SQUARE LAW FOR POLARISED REFLECTANCE AT 45°

STATEMENT

Light falls from vacuum at an angle of incidence of 45° on a smooth half-space that is homogeneous, isotropic, linear, local in its response and non-magnetic. Let r_s and r_p be the complex reflection amplitudes for s and p polarisation, in the sign convention given below, and let R_s = |r_s|² and R_p = |r_p|² be the reflectances. Then

r_p = r_s², and therefore R_p = R_s². (1)

The law holds for any absorption. It contains no expansion in the optical constants.

Write the refractive index as n = 1 − δ + iβ. When δ and β are both small,

R_s = (δ² + β²)(1 + 3δ + second order), (2)

where "second order" means terms of order δ² + β². To leading order R_s is δ² + β², and R_p is (δ² + β²)².

For unpolarised incident light and n ≠ 1, the reflected light has the degree of polarisation

P = (R_s − R_p)/(R_s + R_p) = (1 − R_s)/(1 + R_s). (3)

P tends to 1 as δ and β tend to 0, so a single surface of small optical contrast strongly polarises the light that it reflects.

PREMISES AND CONVENTIONS

Geometry. Vacuum fills z < 0 and the medium fills z > 0. The boundary z = 0 is flat and abrupt. The plane of incidence is the xz plane, and θ is the angle between the incident ray and the z axis, with 0 < θ < π/2. The medium has no second boundary, so no wave travels back from its interior.

Medium. Its relative permeability is 1 and its relative permittivity is the complex scalar ε = n², with Im ε ≥ 0 and ε ≠ 0. It carries no surface current beyond the response described by ε.

Time dependence. Fields are real parts of complex amplitudes times exp(−iωt). With this sign, absorption means β > 0. The vacuum wavenumber is k = ω/c = 2π/λ, where c is the speed of light.

Polarisation. In s polarisation the electric field points along y, and r_s is the ratio of reflected to incident E_y at z = 0. In p polarisation the magnetic field points along y, and r_p is the ratio of reflected to incident H_y at z = 0. If r_p is defined instead by the tangential electric field E_x, its sign is reversed. The amplitude law then reads r_p = −r_s², while R_p = R_s² is unchanged.

Abbreviations. u = cos θ, C = cos 2θ, and q is the root of

q² = ε − sin² θ (4)

with Re q ≥ 0 and Im q ≥ 0. Such a root exists because Im ε ≥ 0 places q² in the closed upper half of the complex plane. For Im ε > 0 it is the root for which exp(ikqz) decays into the medium. For real ε it is the limit of that root as the absorption goes to zero.

PROOF, STEP 1: THE REFLECTION AMPLITUDES

Maxwell's equations for the stated time dependence are

curl E = iωμ₀H, curl H = −iωε₀εE,

with ε = 1 in vacuum. Translation symmetry along the surface gives each field the common factor exp(ikx sin θ) and no dependence on y.

Take s polarisation first. Eliminating H gives

d²E_y/dz² + k²(ε − sin² θ)E_y = 0.

In vacuum the solutions are exp(±ikuz), because 1 − sin² θ = u². In the medium the admitted solution is exp(ikqz). With unit incident amplitude, and without the common factor,

E_y = exp(ikuz) + r_s exp(−ikuz) for z < 0,
E_y = t_s exp(ikqz) for z > 0.

The x component of the first Maxwell equation reads −dE_y/dz = iωμ₀H_x. The tangential fields E_y and H_x are continuous at z = 0, so E_y and dE_y/dz are continuous there:

1 + r_s = t_s,
u(1 − r_s) = q t_s.

Inserting the first line into the second gives u − q = r_s(u + q), hence

r_s = (u − q)/(u + q). (5)

In p polarisation H_y obeys the same wave equation within each region, and

H_y = exp(ikuz) + r_p exp(−ikuz) for z < 0,
H_y = t_p exp(ikqz) for z > 0.

The x component of the second Maxwell equation reads −dH_y/dz = −iωε₀εE_x. Continuity of E_x therefore makes (1/ε)dH_y/dz continuous, and

1 + r_p = t_p,
u(1 − r_p) = (q/ε)t_p.

Eliminating t_p and multiplying by ε gives

r_p = (εu − q)/(εu + q). (6)

The incident and reflected waves both travel in vacuum and make equal angles with the surface normal. Their time-averaged energy fluxes through a plane parallel to the surface are in the ratio of their squared amplitudes. This holds for E_y in s polarisation and for H_y in p polarisation, so R_s = |r_s|² and R_p = |r_p|².

Because u > 0 and Re q ≥ 0, the denominator in (5) is not zero. The same conditions give |u − q| ≤ |u + q|, so R_s ≤ 1. Equation (5) also shows that r_s = 0 requires q = u, which by (4) means ε = 1.

PROOF, STEP 2: THE SQUARE LAW

At θ = 45° both sin² θ and cos² θ equal 1/2. Hence u² = 1/2, and (4) becomes

ε = q² + 1/2 = q² + u².

Since 2u² = 1, the lone q in (6) can be written as q = 2u²q. The numerator and the denominator of (6) then become

εu − q = u(q² + u²) − 2u²q = u(u − q)²,
εu + q = u(q² + u²) + 2u²q = u(u + q)².

The second line is not zero, because u + q is not zero. Division gives

r_p = (u − q)²/(u + q)² = r_s².

Taking squared moduli gives R_p = |r_s|⁴ = R_s². This proves (1).

The algebra used ε = q² + u², which joins the wave equation in the medium to the special angle. It did not use the size of ε or the sign of its real part.

PROOF, STEP 3: THE PLACE OF 45° AMONG ALL ANGLES

A relation for general θ shows why the square appears. Write r for r_s. Solving (5) for q gives

q = u(1 − r)/(1 + r).

Here 1 + r = 2u/(u + q), which is not zero. Inserting q into ε = q² + sin² θ gives

ε = [cos² θ (1 − r)² + sin² θ (1 + r)²]/(1 + r)²
= (1 + r² − 2rC)/(1 + r)². (7)

The other quantity in (6) is

q/u = (1 − r)/(1 + r) = (1 − r²)/(1 + r)².

Divide the numerator and denominator of (6) by u, insert these two expressions and cancel (1 + r)²:

r_p = [(1 + r² − 2rC) − (1 − r²)]/[(1 + r² − 2rC) + (1 − r²)]
= r(r − C)/(1 − rC). (8)

The denominator is not zero, because |r| ≤ 1 and |C| < 1. For small r, expansion of (8) gives

r_p = −Cr + (1 − C²)r² + third order in r.

The term linear in r carries the factor cos 2θ. At 45° this factor vanishes, and (8) reduces to r_p = r² without any remainder.

The converse for amplitudes follows from the same relation. For r ≠ 0, setting (8) equal to r² gives r − C = r − r²C, or C(1 − r²) = 0. The value r = −1 is excluded by 1 + r ≠ 0, and r = 1 requires q = 0. Thus for ε ≠ 1 and q ≠ 0 the amplitude law r_p = r_s² holds at 45° and at no other angle in the range considered.

The law for reflectances is a weaker condition. Setting |r − C|² equal to |r|²|1 − rC|² and collecting terms gives

C(1 − |r|²)[C(1 + |r|²) − 2 Re r] = 0.

For 0 < |r| < 1 the equality R_p = R_s² can therefore recur at an angle where cos 2θ = 2 Re r/(1 + |r|²), with r taken at that angle. This second condition depends on the medium. The condition C = 0 does not.

Step 3 is illustrated by plotting R_p/R_s and R_s against the offset of θ from 45°, for a medium with the assumed optical constants δ = 0.001 and β = 0.002. The curves cross where R_p = R_s²: once at zero offset, as the square law requires, and once more at a slightly smaller angle, which is the second solution that depends on the medium. Between the two crossings R_p lies below R_s², and outside them it lies above.

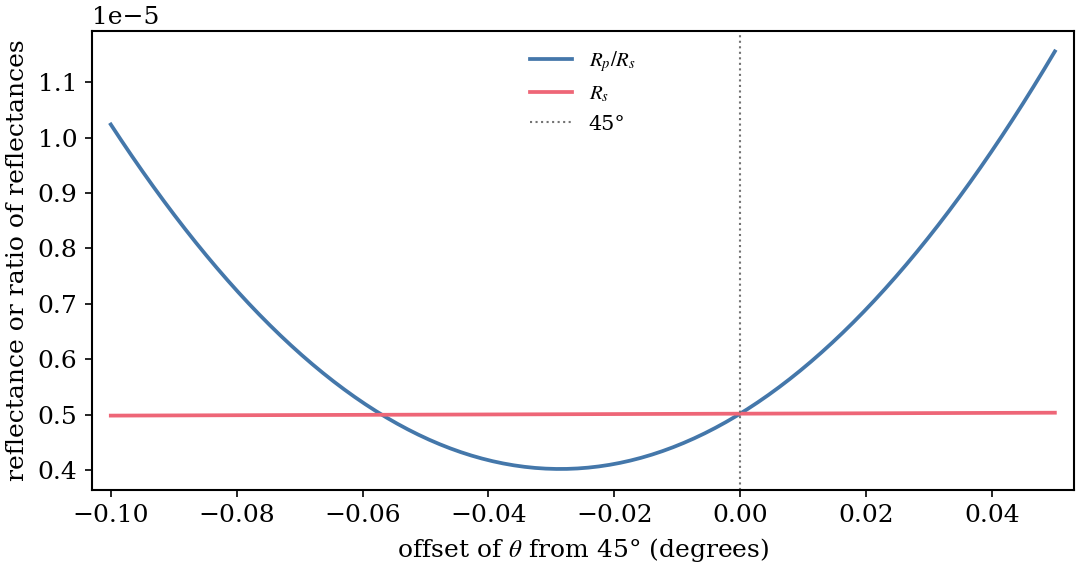

PROOF, STEP 4: SMALL OPTICAL CONTRAST

Return to 45° and set η = δ − iβ, so that n = 1 − η and |η|² = δ² + β². Define w = q/u. From (4) and u² = 1/2,

w² = 2ε − 1 = 2(1 − η)² − 1 = 1 − 4η + 2η²,

and (5) becomes

r_s = (1 − w)/(1 + w).

The root has w = 1 at η = 0. Its branch points satisfy 2(1 − η)² = 1, so η = 1 ± 1/√2. Inside the disc |η| < 1 − 1/√2 the quantity w² does not meet the negative real axis or zero. To see this, note that w² ≤ 0 would require (1 − η)² to be real and at most 1/2. Then 1 − η would be either imaginary or real with modulus at most 1/√2, and both cases give |η| ≥ 1 − 1/√2. The root with positive real part is thus analytic in the disc, 1 + w does not vanish there, and r_s has a convergent power series in η.

The square-root series gives

w = 1 + (1/2)(−4η + 2η²) − (1/8)(−4η)² + third order
= 1 − 2η − η² + third order.

Therefore

1 − w = 2η + η² + third order,
1 + w = 2 − 2η + second order,

and the quotient is

r_s = (η + η²/2)(1 + η) + third order
= η + (3/2)η² + third order. (9)

The squared modulus is

R_s = |η|²|1 + (3/2)η + second order|²
= (δ² + β²)(1 + 3δ + second order),

because Re η = δ. This proves (2). The first correction to the leading form is thus a relative change of 3δ. No relative correction linear in β appears. Squaring gives

R_p = (δ² + β²)²(1 + 6δ + second order).

PROOF, STEP 5: POLARISATION OF THE REFLECTED LIGHT

Let the incident light be unpolarised, with a bandwidth so narrow that r_s and r_p are constant across it. It consists of uncorrelated s and p parts, each carrying half of the incident intensity I₀. Reflection multiplies each part by a constant amplitude, so the parts remain uncorrelated. Their reflected intensities are R_s I₀/2 and R_p I₀/2. The degree of polarisation is their difference divided by their sum. Inserting R_p = R_s² and cancelling R_s ≠ 0 proves (3).

The shortfall from complete s polarisation is

1 − P = 2R_s/(1 + R_s). (10)

By (2) this shortfall tends to zero as η tends to zero. The reflected fraction of unpolarised light is

R_u = (R_s + R_p)/2 = R_s(1 + R_s)/2, (11)

and it tends to zero as well. High polarisation from small contrast is therefore obtained at the cost of a small reflected intensity.

CONSEQUENCES

One reflectance fixes the others. Equation (11) is quadratic in R_s, and its non-negative solution is

R_s = [√(1 + 8R_u) − 1]/2.

Under the stated premises, the reflectance for unpolarised light at 45° determines R_s, R_p and P.

Two reflectances give one piece of information. Because R_p is a function of R_s, measuring both at 45° does not supply two independent equations for δ and β. At leading order, all pairs on the circle δ² + β² = constant have the same R_s and the same R_p.

The complex ratio gives the permittivity. For ε ≠ 1, the ratio ρ = r_p/r_s equals r_s at 45°. Setting C = 0 in (7) gives

ε = (1 + ρ²)/(1 + ρ)².

The modulus and phase of ρ together thus determine both parts of ε.

A small error in angle changes the ratio of reflectances. Put θ = π/4 + φ, with φ in radians. Then C = −sin 2φ, and (8) gives

R_p/R_s = |r_s + sin 2φ|²/|1 + r_s sin 2φ|², (12)

where r_s is taken at the actual angle. If φ and η are both small, r_s differs from η by second-order terms, and

R_p/R_s = (δ + 2φ)² + β² + third order. (13)

At φ = 0 this returns δ² + β². At leading order its minimum is β², reached at φ = −δ/2. The angular offset enters on the same footing as δ, so a test of the square law at small contrast requires 2|φ| to be small compared with √(δ² + β²).

NUMERICAL ILLUSTRATION: A MODEL OF BULK SILICON IN THE EUV

Take a vacuum wavelength of 13.5 nm and a half-space that stands as a model for bulk silicon. Its optical constants are assumed: δ = 0.001 and β = 0.002. The results below belong to this model and are not measured properties of silicon.

The index is n = 1 − δ + iβ. At 45°, equation (4) gives q = √(n² − 1/2), and (5) then gives

R_s = 5.015 × 10⁻⁶.

The leading form δ² + β² gives 5.000 × 10⁻⁶, and the form with the factor 1 + 3δ gives 5.015 × 10⁻⁶. The square law gives

R_p = R_s² = 2.51 × 10⁻¹¹.

On average, one photon is reflected for every 1.99 × 10⁵ incident s photons, or for every 3.98 × 10¹⁰ incident p photons. For unpolarised incident light the reflected fraction is R_u = 2.51 × 10⁻⁶, and by (10) the degree of polarisation falls short of 1 by 1.00 × 10⁻⁵.

Inside the medium the squared field amplitude varies as exp(−2kz Im q). Its 1/e depth along the normal is λ/(4π Im q) = 379 nm.

Now let the angle of incidence exceed 45° by 0.1°. Equation (12) gives R_p/R_s = 2.42 × 10⁻⁵, compared with 5.01 × 10⁻⁶ at 45°. The ratio has changed by a factor of 4.83. For unpolarised incident light, the degree of polarisation at this offset falls short of 1 by 2(R_p/R_s)/(1 + R_p/R_s) = 4.84 × 10⁻⁵.